Jump conditions for a steady electron shock in the hydrodynamic model

Electrons that enter a channel fast and leave the entrance region slower can pass through a thin layer in which density, velocity and temperature change abruptly. If the hydrodynamic equations represent this layer as a discontinuity, the state behind it follows from the state in front of it. With the Mach number

M = v₁ / √(5kT₁/(3m))

the two ratios are

n₂/n₁ = 4M²/(M² + 3)
T₂/T₁ = (5M² − 1)(M² + 3)/(16M²).

Neither the electric field nor the relaxation times appear. The derivation below shows why, selects the physical direction of the jump, and gives the first correction when a mesh spreads the jump over a finite width.

1. Premises and conventions

The flow is one-dimensional along x, steady in the frame of the channel, and has a constant cross-section. Index 1 marks the state just before the shock and index 2 the state just behind it. Electrons move towards positive x, so v₁ > 0. The symbols are:

n: electron density
v: mean electron velocity
T: electron temperature
m: constant effective mass (one parabolic, isotropic band)
k: Boltzmann constant
e: elementary charge, so an electron carries −e
E: electric field along x.

The further premises are:

(a) The electrons are nondegenerate and their pressure is isotropic, p = nkT.
(b) Heat flux and viscous stress vanish in the states on both sides of the shock.
(c) There is no generation or recombination.
(d) Density, velocity and temperature stay bounded in the layer, and each has a definite limit on either side.
(e) The permittivity ε is constant, the charge density is bounded, and the layer holds no sheet charge.
(f) The relaxation times for momentum, τp, and energy, τw, have positive lower bounds.
(g) The layer does not destroy entropy. This premise enters in section 6.

2. The fluxes

Write the velocity of one electron as the mean velocity v along x plus a random part c with zero mean. Premise (a) gives ⟨cx²⟩ = kT/m and ⟨c²⟩ = 3kT/m, where c² is the sum over three directions.

The particle flux is nv. The momentum flux is

mn⟨(v + cx)²⟩ = mnv² + nkT,

because the term linear in cx averages to zero.

The energy flux is the mean of the kinetic energy times the velocity along x:

½mn⟨(v + cx)(v² + 2vcx + c²)⟩
= ½mn[v³ + v⟨c²⟩ + 2v⟨cx²⟩ + ⟨cx c²⟩].

The last average is the heat flux, apart from the factor ½mn, and premise (b) sets it to zero. The other two averages contribute 3nvkT/2 and nvkT. The energy flux is therefore

nv(½mv² + 5kT/2).

Of the thermal part 5kT/2, the share 3kT/2 is carried thermal energy and the share kT is work done by the pressure.

3. The balance equations

In the steady state the three balances read

d(nv)/dx = 0
d(mnv² + nkT)/dx = Sp
d[nv(½mv² + 5kT/2)]/dx = Sw

with the source terms

Sp = −enE − mnv/τp
Sw = −envE − n(w − wL)/τw.

Here w = ½mv² + 3kT/2 is the mean energy per electron, and wL = 3kTL/2 is its equilibrium value at the lattice temperature TL.

At a discontinuity the derivatives do not exist as ordinary functions. The balances are then understood in integrated form: the difference of a flux between two positions equals the integral of its source between them.

4. Why field and relaxation drop out

Let the layer lie between x = −δ and x = +δ. Gauss's law gives, for the charge density ρ,

E(δ) − E(−δ) = (1/ε) ∫ ρ dx.

By premise (e) the integrand is bounded, so the field is bounded in the layer and its change vanishes as δ → 0. The density may jump while the field remains continuous.

With E, n, v and T bounded, and with the relaxation times bounded from below, Sp and Sw are bounded too. Let Smax be a bound on the absolute value of one of them. Then

|∫ S dx| ≤ 2δ Smax → 0 as δ → 0.

Each of the three fluxes therefore has the same value on both sides:

n₁v₁ = n₂v₂ = j
mn₁v₁² + n₁kT₁ = mn₂v₂² + n₂kT₂
j(½mv₁² + 5kT₁/2) = j(½mv₂² + 5kT₂/2).

The sources still shape the profiles before and behind the shock, and so they influence the values n₁, v₁ and T₁ with which electrons arrive. Once these values are fixed, the sources have no further influence on the jump.

5. Solving the jump conditions

Since j > 0 and n₂ > 0, the velocity v₂ is positive. Define the ratios

u = v₂/v₁ and θ = T₂/T₁.

Conservation of particles gives n₂/n₁ = 1/u. The definition of M gives

kT₁ = 3mv₁²/(5M²).

Replace n by j/v in the momentum condition and divide by mjv₁:

1 + 3/(5M²) = u + 3θ/(5M²u). (A)

Divide the energy condition by ½jmv₁²:

1 + 3/M² = u² + 3θ/M². (B)

Equation (B) supplies 3θ/M² = 1 + 3/M² − u². Multiply (A) by 5u and insert this expression:

5u + 3u/M² = 5u² + 1 + 3/M² − u².

Collecting terms yields a quadratic equation,

4u² − (5 + 3/M²)u + 1 + 3/M² = 0,

which factors as

(u − 1)(4u − 1 − 3/M²) = 0.

The root u = 1 gives θ = 1 by (B), so it describes a flow without a jump. The other root is the shock:

u = (M² + 3)/(4M²).

Its reciprocal is the density ratio

n₂/n₁ = 4M²/(M² + 3).

For the temperature, (B) gives θ = 1 + (M²/3)(1 − u)(1 + u). The two factors are

1 − u = 3(M² − 1)/(4M²)
1 + u = (5M² + 3)/(4M²).

Hence

θ = 1 + (M² − 1)(5M² + 3)/(16M²)
= (5M⁴ + 14M² − 3)/(16M²)
= (5M² − 1)(M² + 3)/(16M²).

This is the stated temperature ratio. The pressure ratio is the product of the density and temperature ratios:

p₂/p₁ = (5M² − 1)/4.

The density ratio can also be written as 4 − 12/(M² + 3). It stays below 4 for every finite M and tends to 4 as M → ∞. The temperature ratio has no such ceiling: θ/M² tends to 5/16.

The density ratio flattens below its limit of 4, while the temperature ratio keeps rising and overtakes it at M = 2.38. Both ratios are plotted against the Mach number M before the shock, from the common value 1 at M = 1 up to M = 5; no other parameter enters.

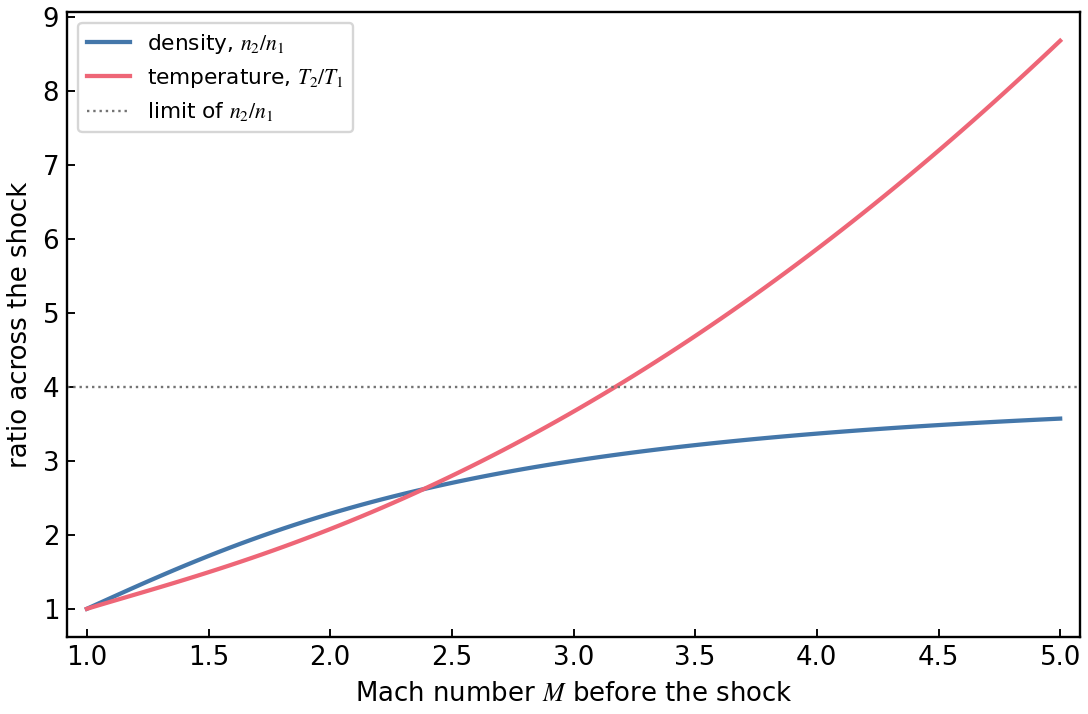

6. The direction of the jump

The conservation laws also admit roots with M < 1. A positive T₂ requires M² > 1/5, but this leaves an interval in which density and temperature would fall across the layer. Premise (g) decides whether such jumps are allowed.

For a nondegenerate electron gas in a parabolic band the entropy per electron is

s = k ln(T^(3/2)/n) + constant.

Let y = M² and σ = (s₂ − s₁)/k. The two ratios give

σ = (3/2) ln θ − ln(n₂/n₁)
= (3/2) ln(5y − 1) + (5/2) ln(y + 3) − (5/2) ln y + constant.

Its derivative is

dσ/dy = (5/2)[3/(5y − 1) + 1/(y + 3) − 1/y].

The last two terms in the bracket combine to −3/[y(y + 3)]. Therefore

dσ/dy = (15/2)[y(y + 3) − (5y − 1)]/[y(5y − 1)(y + 3)]
= 15(y − 1)²/[2y(5y − 1)(y + 3)].

For y > 1/5 this is positive except at y = 1, where it is zero. Thus σ increases strictly with y. At y = 1 both ratios equal 1 and σ = 0. It follows that σ > 0 for M > 1 and σ < 0 for 1/5 < M² < 1. Premise (g) admits the first case and excludes the second.

An admissible shock therefore compresses, slows and heats the electrons. The Mach number behind it, formed with v₂ and T₂, obeys

M₂² = M²u²/θ = (M² + 3)/(5M² − 1).

For M > 1 the denominator exceeds the numerator by 4(M² − 1), so M₂ < 1.

7. Consequences for a discretised model

A conservative scheme

Divide the channel into cells of width Δx. Let H be the numerical flux of momentum or energy through a cell face. A steady conservative scheme satisfies

H(right face) − H(left face) = Δx S(cell)

in each cell. Sum this over N neighbouring cells that contain the shock. Every interior face occurs twice with opposite signs and cancels, which leaves

H(last face) − H(first face) = Δx ∑ S(cell).

Suppose that H equals the physical flux at the two outer faces, where the states are smooth, and that the cell sources are bounded. For fixed N the right-hand side vanishes as Δx → 0. The scheme then reproduces the conditions of section 4, whatever values it produces inside the layer.

An entropy form of the energy equation

Where the solution is smooth, subtract v times the momentum equation from the energy equation. With nv = j this gives

(5/2)jk dT/dx − v d(nkT)/dx = Sw − vSp,

and after expanding the pressure derivative,

jkT d[ln(T^(3/2)/n)]/dx = Sw − vSp.

The field cancels on the right. If this equation were integrated across the layer with bounded sources, it would make T^(3/2)/n continuous and give T₂/T₁ = (n₂/n₁)^(2/3). That contradicts σ > 0. The faulty step is the multiplication by v: at the shock v jumps at the very place where the derivatives are concentrated, so the product has no value fixed by the two outer states. For a given density ratio, the entropy form yields too low a temperature behind the shock.

A layer of finite width

When a mesh spreads the shock over a width d, the source integrals remain finite. Define

a = ∫ Sp dx/(mjv₁)
b = 2∫ Sw dx/(jmv₁²),

with both integrals taken across the layer. Then a is added to the left side of (A) and b to the left side of (B). The same elimination as before gives

4u² − (5 + 3/M² + 5a)u + 1 + 3/M² + b = 0.

Let uₛ = (M² + 3)/(4M²) be the root for zero width, and write u = uₛ + Δu. To first order in a and b,

(8uₛ − 5 − 3/M²)Δu = 5auₛ − b.

The bracket equals −3(M² − 1)/M², so

Δu = M²(b − 5auₛ)/[3(M² − 1)].

For bounded sources a and b vanish with d, and so does Δu. The denominator shows that, for a given value of b − 5auₛ, the error grows as M approaches 1 from above.

8. Numerical illustration: fast electrons in a channel

Consider a model of an InGaAs channel with an assumed effective mass of 0.04 free-electron masses. The lattice and the electrons arriving at the shock are both at 300 K. The injected electrons arrive with v₁ = 800 km/s and n₁ = 1.0 × 10¹⁶ cm⁻³. The results belong to this model and to the premises of section 1.

The reference speed is

√(5kT₁/(3m)) = 435 km/s,

so M = 1.84. This exceeds 1, and the shock is admissible. The formulas of section 5 give

n₂/n₁ = 2.12
T₂/T₁ = 1.88.

The state behind the shock is therefore

n₂ = 2.12 × 10¹⁶ cm⁻³
v₂ = 378 km/s
T₂ = 563 K
M₂ = 0.634.

The energy balance can be checked per electron. Before the shock, ½mv₁² = 72.8 meV and 5kT₁/2 = 64.6 meV. Behind it, ½mv₂² = 16.2 meV and 5kT₂/2 = 121 meV. Both sums are 137 meV. The momentum flux is 275 Pa on either side.

The entropy form of section 7, used with the same density ratio, would give a temperature of 495 K behind the shock instead of 563 K.

Finally, let a mesh spread the shock over d = 1 nm in a field that accelerates the electrons with an assumed strength of 1.0 × 10⁶ V/m. Relaxation inside the layer is switched off in this estimate, and the density is assumed to rise linearly from n₁ to n₂. The force on an electron is F = e|E|. Since ∫ Sw dx = jFd and ∫ Sp dx = F(n₁ + n₂)d/2,

b = 2Fd/(mv₁²) = 0.0137
a = b(1 + n₂/n₁)/4 = 0.0107.

Here n₂ takes its zero-width value, which suffices to first order. The resulting change in v₂/v₁ is Δu = −0.0055, compared with uₛ = 0.472. At the same field and with the same density profile, half the layer width halves this first-order change, and zero width removes it.